\section*{Does a leaning wall put a ceiling on the area of a trench capacitor?}

I am planning a decoupling trench in silicon. The opening is round and 500 nm across, and the wall leans inward by 1$^\circ$ from the vertical all the way down. I had expected that a longer etch would keep adding electrode area. Is there a ceiling that no etch time can pass? If so, does it depend on the hole being round, and what does it mean for the capacitance?

\section*{Answer}

There is a ceiling, and it does not need a round hole. If the wall leans by $\theta$ from the vertical and the opening has area $A_0$, the wall area cannot exceed $A_0/\sin\theta$. At 1$^\circ$ that is 57.3 times the opening. A hole with three flat walls shows where the factor comes from.

I take the opening and the lean as fixed during the etch, so that a longer etch extends the same wall downward. Depth $z$ is counted from the opening plane, and $0<\theta<\pi/2$.

\subsection*{Three flat walls}

Three is the smallest number of flat walls that can surround a bounded cross-section. Let the opening be an equilateral triangle whose inscribed circle has the radius $r$ of your round opening, $r=$ 250 nm. Its side is $a=2\sqrt3\,r$. Lines from the centre to the corners cut it into three triangles of base $a$ and height $r$, so
\begin{equation}
A_0=3\cdot\frac{a r}{2}=3\sqrt3\,r^2 .
\label{opening}
\end{equation}

At depth $z$ each wall has moved inward by $z\tan\theta$. The cross-section is again an equilateral triangle, with inscribed radius $r-z\tan\theta$. It shrinks to a point at
\begin{equation}
H=\frac{r}{\tan\theta}.
\label{depth}
\end{equation}

The closed hole is a pyramid standing on its tip. Each wall is a triangle with base $a$. Its height, measured along the wall, is the hypotenuse of a right triangle with legs $r$ and $H$:
\begin{equation}
\sqrt{r^2+H^2}=r\sqrt{1+\cot^2\theta}=\frac{r}{\sin\theta}.
\end{equation}
The three walls together have the area
\begin{equation}
A_{\max}=3\cdot\frac{a}{2}\,\frac{r}{\sin\theta}=\frac{A_0}{\sin\theta}.
\label{ceiling}
\end{equation}
Each wall triangle has the same base as its share of the opening, and is taller by the factor $1/\sin\theta$. That is the whole origin of the ceiling.

\subsection*{How the area approaches the ceiling}

Now stop the etch at depth $h=xH$ with $0\le x\le1$. The part of the pyramid that has not been etched is a copy of the whole, scaled by $1-x$ in every length. Its wall area is therefore $(1-x)^2A_{\max}$, and the wall area already etched is
\begin{equation}
A_{\rm w}(h)=\frac{A_0}{\sin\theta}\left[1-(1-x)^2\right],\qquad x=\frac hH .
\label{growth}
\end{equation}
The gain per unit of depth is
\begin{equation}
\frac{dA_{\rm w}}{dh}=\frac{2A_0}{H\sin\theta}\,(1-x),
\end{equation}
which falls linearly to zero at the closing depth. The first half of the depth supplies three quarters of the area, and the last quarter of the depth supplies one sixteenth.

A vertical wall around the same opening would have the area $ah$ on each side. At $h=H$ this makes $3aH=2A_0/\tan\theta$. Dividing (\ref{ceiling}) by it gives $1/(2\cos\theta)$, which is 0.5001 here. At the depth where it closes, the leaning wall has that fraction of the area of a vertical one.

\subsection*{The round hole, with numbers}

Your round hole has the cross-sectional radius $r-z\tan\theta$, so it closes at the same depth (\ref{depth}). Its wall is a cone of slant height $r/\sin\theta$, and the area of a cone gives
\begin{equation}
A_{\max}=\pi r\,\frac{r}{\sin\theta}=\frac{\pi r^2}{\sin\theta}.
\end{equation}
With $A_0=\pi r^2$ this is (\ref{ceiling}) again. The scaling argument behind (\ref{growth}) also carries over, because the unetched part of a cone is a scaled copy of the cone.

The opening areas are 0.325 $\mu$m$^2$ for the triangle and 0.196 $\mu$m$^2$ for the circle. The wall areas follow from (\ref{growth}):

\begin{center}
\begin{tabular}{lllll}
$h/H$ & depth ($\mu$m) & share of ceiling & triangle ($\mu$m$^2$) & circle ($\mu$m$^2$)\\
\hline
1/4 & 3.58 & 7/16 & 8.14 & 4.92\\
1/2 & 7.16 & 3/4 & 14.0 & 8.44\\
3/4 & 10.7 & 15/16 & 17.4 & 10.5\\
1 & 14.3 & 1 & 18.6 & 11.3\\
\end{tabular}
\end{center}

Solving (\ref{growth}) for the depth at which a share $p$ of the ceiling is reached gives $h=H(1-\sqrt{1-p})$. For $p=$ 90\% the depth is 9.79 $\mu$m.

The wall area of the round hole levels off at its ceiling, while a vertical wall around the same opening keeps gaining area at a constant rate. Both areas are plotted against the etch depth, down to where the leaning wall closes, for an opening 500 nm across and a lean of 1$^\circ$.

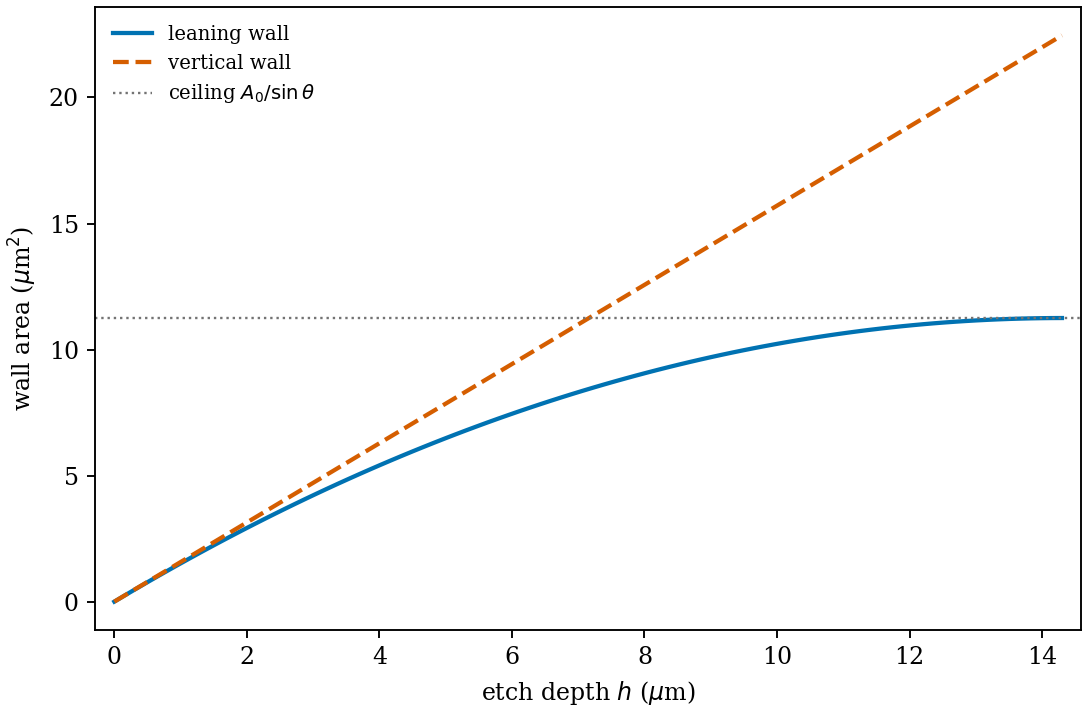

The triangle in the table has more wall because its opening is larger. If both openings are given the same area, both holes have the same ceiling, but the inscribed radius of the triangle is smaller than the radius of the circle by the factor $\sqrt{\pi/(3\sqrt3)}=$ 0.778. By (\ref{depth}) the triangular hole reaches that common ceiling at a depth smaller by the same factor.

\subsection*{The general statement}

Let the opening be any bounded plane region $\Omega$ of area $A_0$. Describe the hole by its depth $f(x,y)$ below each point of the opening, with $f=0$ on the rim. This assumes that the hole has no undercut. Let $f$ be continuous, with a slope that is bounded along every straight segment in $\Omega$. A surface that leans from the vertical by $\theta$ has slope $|\nabla f|=\cot\theta$. A lean of at least $\theta$ everywhere, flat floor included, means $|\nabla f|\le\cot\theta$. Then
\begin{equation}
A=\int_\Omega\sqrt{1+|\nabla f|^2}\;dx\,dy\;\le\;\int_\Omega\sqrt{1+\cot^2\theta}\;dx\,dy=\frac{A_0}{\sin\theta}.
\label{general}
\end{equation}
Here $A$ counts the floor as well as the wall. Equality requires the slope to be $\cot\theta$ at almost every point of the opening.

The depth is bounded by the same premise. Walk from a point of the opening straight to the nearest point of the rim. The depth changes along this path by at most $\cot\theta$ times its length, so
\begin{equation}
f\le d\,\cot\theta\le r_{\rm in}\cot\theta ,
\end{equation}
where $d$ is the distance to the rim and $r_{\rm in}$ is the radius of the largest circle that fits into the opening.

The three-wall hole is $f=d\cot\theta$ on a triangle, and the cone is the same function on a disc. Both therefore turn the two inequalities into equalities, and the small model gives the general ceiling without any loss.

A hole that misses the ceiling makes the comparison complete. Let a round wall lean by 1$^\circ$ until the radius has halved, and from there to the tip by an assumed 3$^\circ$. The upper part lies below three quarters of the opening and the lower part below one quarter. Integral (\ref{general}) gives
\begin{equation}
\frac{A}{A_0}=\frac{3}{4\sin\theta}+\frac{1}{4\sin\theta_2},
\end{equation}
where $\theta_2$ is the lower lean. The value is 47.8, below the ceiling of 57.3.

\subsection*{What this does to the capacitance}

Line the straight-walled hole with a film of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and thickness $t$, measured at right angles to the surface. Let the silicon around it and the filling inside it act as ideal conductors, and let no field lines cross the opening plane. The thin-film rule assigns the capacitance $\varepsilon/t$ to each unit of area, so (\ref{general}) suggests
\begin{equation}
C\le\frac{\varepsilon A_0}{t\sin\theta}.
\label{cap}
\end{equation}
This bound also holds without the thin-film rule, as long as the film leaves room for an inner electrode.

To see this, let $s$ be the distance of a point in the hole from the nearest wall or floor plane, or from the cone. The film occupies $0<s<t$. By Dirichlet's principle, $C$ is the minimum of $\varepsilon\int|\nabla\phi|^2dV$ over potentials that are 0 on the outer electrode and 1 on the inner one. The trial potential $\phi=s/t$ has $|\nabla\phi|=1/t$ almost everywhere, so $C\le\varepsilon V_{\rm f}/t^2$, with $V_{\rm f}$ the volume of the film.

Each surface of constant $s$ in the film bounds a smaller hole with the same lean, and the opening of that smaller hole lies inside the original one. By (\ref{general}) its area is at most $A_0/\sin\theta$. Integrating the areas over $s$ from 0 to $t$ gives $V_{\rm f}\le tA_0/\sin\theta$, and (\ref{cap}) follows at every etch depth.

For the closed hole the film volume has a closed form. The inner electrode is a copy of the hole scaled by $1-u$, with $u=t/(r\cos\theta)<1$. The hole has the volume $A_0H/3$, so
\begin{equation}
V_{\rm f}=\frac{A_0 r}{3\tan\theta}\left[1-(1-u)^3\right],
\end{equation}
\begin{equation}
C\le\frac{\varepsilon V_{\rm f}}{t^2}=\frac{\varepsilon A_0}{t\sin\theta}\left(1-u+\frac{u^2}{3}\right).
\label{sharp}
\end{equation}
This holds for the triangle and for the circle.

Take a model film with assumed values $\varepsilon_r=$ 7 and $t=$ 5 nm. For your round opening, (\ref{cap}) gives a ceiling of 139 fF, and (\ref{sharp}) lowers it to 137 fF for the closed hole.

Read backwards, (\ref{cap}) is a condition on the etch profile. A target capacitance $C_{\rm t}$ requires
\begin{equation}
\sin\theta\le\frac{\varepsilon A_0}{t\,C_{\rm t}} .
\end{equation}
With this film and opening, a target of 200 fF needs a lean of at most 0.697$^\circ$. At 1$^\circ$ the target is out of reach for any etch time. What can raise the ceiling is a steeper wall, a larger opening, or a larger $\varepsilon/t$.